\section*{Question}

A model cell Li\,$|$\,LiTFSI--tetraglyme solvate\,$|$\,Li is held at a small voltage $\Delta V=10$ mV. Its electrolyte has thickness $L=200$ $\mu$m, salt concentration $c=2700$ mol\,m$^{-3}$ and temperature $T=303$ K. The readings below were made for this exercise and rounded as data are. Their standard errors are independent; $\Delta V$, $L$, $c$ and $T$ carry no error.

\begin{center}
\begin{tabular}{lll}
Quantity & Reading & Unit\\ \hline
Initial current density $i_0$ & $1.95\pm0.01$ & A\,m$^{-2}$\\
Steady current density $i_{ss}$ & $0.890\pm0.005$ & A\,m$^{-2}$\\
Initial interfacial resistance $R_0$ & $38.0\pm0.5$ & $\Omega$\,cm$^2$\\
Steady interfacial resistance $R_{ss}$ & $40.0\pm0.5$ & $\Omega$\,cm$^2$\\
Salt diffusion coefficient $D$ & $10.2\pm0.3$ & $\mu$m$^2$\,s$^{-1}$\\
Concentration-cell slope $s=dU/d\ln m$ & $110\pm3$ & mV
\end{tabular}
\end{center}

Each $R$ is the sum for both interfaces. Infer the conductivity $\kappa$, the Newman number $Ne$, the cation transference number $t$ relative to the solvent, and $\chi=1+d\ln\gamma/d\ln m$, where $m$ is the molality and $\gamma$ the mean molal activity coefficient.

\section*{Solution}

\textbf{1. Model.} Take a 1:1 salt in one neutral solvent, constant coefficients and current along $+x$. At steady state solvent and anions are stationary, so the anion flux gives
\begin{equation}
0=-Dc\,\frac{d\ln m}{dx}-\frac{(1-t)i_{ss}}{F}.
\end{equation}
With $\Phi$ measured by a lithium reference electrode, the modified Ohm's law reads
\begin{equation}
\frac{d\Phi}{dx}=-\frac{i_{ss}}{\kappa}+s\,\frac{d\ln m}{dx},\qquad s=\frac{2RT}{F}(1-t)\chi .
\end{equation}
Eliminating the gradient of $\ln m$,
\begin{equation}
-\frac{d\Phi}{dx}=\frac{i_{ss}}{\kappa}(1+Ne),\qquad Ne=\frac{2RT\kappa(1-t)^2\chi}{F^2Dc}.
\end{equation}

\textbf{2. Interfaces.} Define $r_0=\Delta V/i_0-R_0$ and $r_{ss}=\Delta V/i_{ss}-R_{ss}$. The initial composition is uniform, so $r_0=L/\kappa$, while $r_{ss}=(L/\kappa)(1+Ne)$. The corrected current fraction is therefore
\begin{equation}
\rho=\frac{i_{ss}(\Delta V-i_0R_0)}{i_0(\Delta V-i_{ss}R_{ss})}=\frac{r_0}{r_{ss}}=\frac{1}{1+Ne}.
\end{equation}
The data give $r_0=13.3$ and $r_{ss}=72.4$ $\Omega$\,cm$^2$, hence $\rho=0.184$.

\textbf{3. Inversion.} With $\Delta r=r_{ss}-r_0=L\,Ne/\kappa$, the expressions for $s$ and $Ne$ yield
\begin{equation}
1-t=\frac{FDc\,\Delta r}{Ls},\qquad
\chi=\frac{Ls^2}{2RTDc\,\Delta r}.
\end{equation}

\textbf{4. Errors.} To first order,
\begin{equation}
\sigma_{r_0}^2=\left(\frac{\Delta V\sigma_{i_0}}{i_0^2}\right)^2+\sigma_{R_0}^2,
\end{equation}
likewise for $r_{ss}$, and $\sigma_{\Delta r}^2=\sigma_{r_0}^2+\sigma_{r_{ss}}^2$. Differentiating the results of part 3,
\begin{equation}
\left(\frac{\sigma_t}{1-t}\right)^2=\left(\frac{\sigma_{\Delta r}}{\Delta r}\right)^2+\left(\frac{\sigma_D}{D}\right)^2+\left(\frac{\sigma_s}{s}\right)^2,
\end{equation}
\begin{equation}
\left(\frac{\sigma_\chi}{\chi}\right)^2=\left(\frac{\sigma_{\Delta r}}{\Delta r}\right)^2+\left(\frac{\sigma_D}{D}\right)^2+4\left(\frac{\sigma_s}{s}\right)^2.
\end{equation}
Also $\sigma_\kappa/\kappa=\sigma_{r_0}/r_0$, and
\begin{equation}
\left(\frac{\sigma_{Ne}}{1+Ne}\right)^2=\left(\frac{\sigma_{r_0}}{r_0}\right)^2+\left(\frac{\sigma_{r_{ss}}}{r_{ss}}\right)^2.
\end{equation}

\textbf{5. Answer.}
\begin{center}
\begin{tabular}{ll}
$\kappa$ & $0.151\pm0.006$ S\,m$^{-1}$\\
$Ne$ & $4.45\pm0.24$\\
$t$ & $0.29\pm0.03$\\
$\chi$ & $2.95\pm0.19$
\end{tabular}
\end{center}

The steady difference in $\ln m$ across the cell is $i_{ss}\Delta r/s=0.048$, below one tenth.

Here $\rho<t$. For an ideal dilute salt, $\chi=1$, $\kappa=F^2c(D_++D_-)/RT$, $D=2D_+D_-/(D_++D_-)$ and $t=D_+/(D_++D_-)$; then $Ne=D_-/D_+$ and $\rho=t$.

The inferred $t$ rises with the concentration-cell slope $s$ and crosses the corrected current fraction $\rho$, which does not depend on $s$, at $s=96.1$ mV, below the measured $110$ mV. The curve plots $t$ from part 3 against $s$, with all other readings held at their tabulated values.

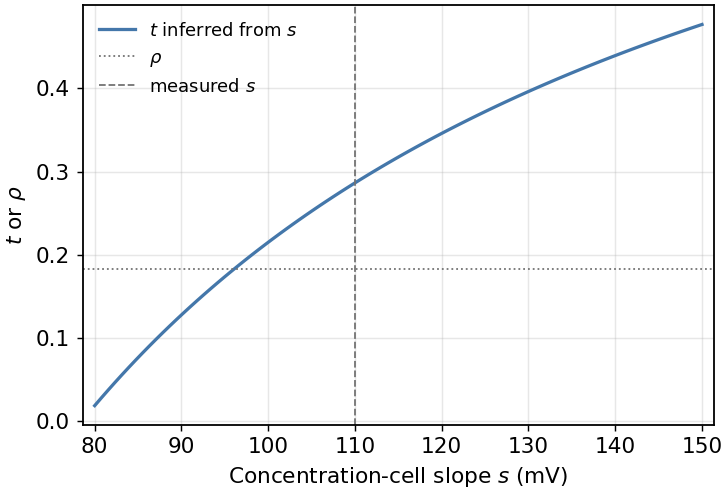

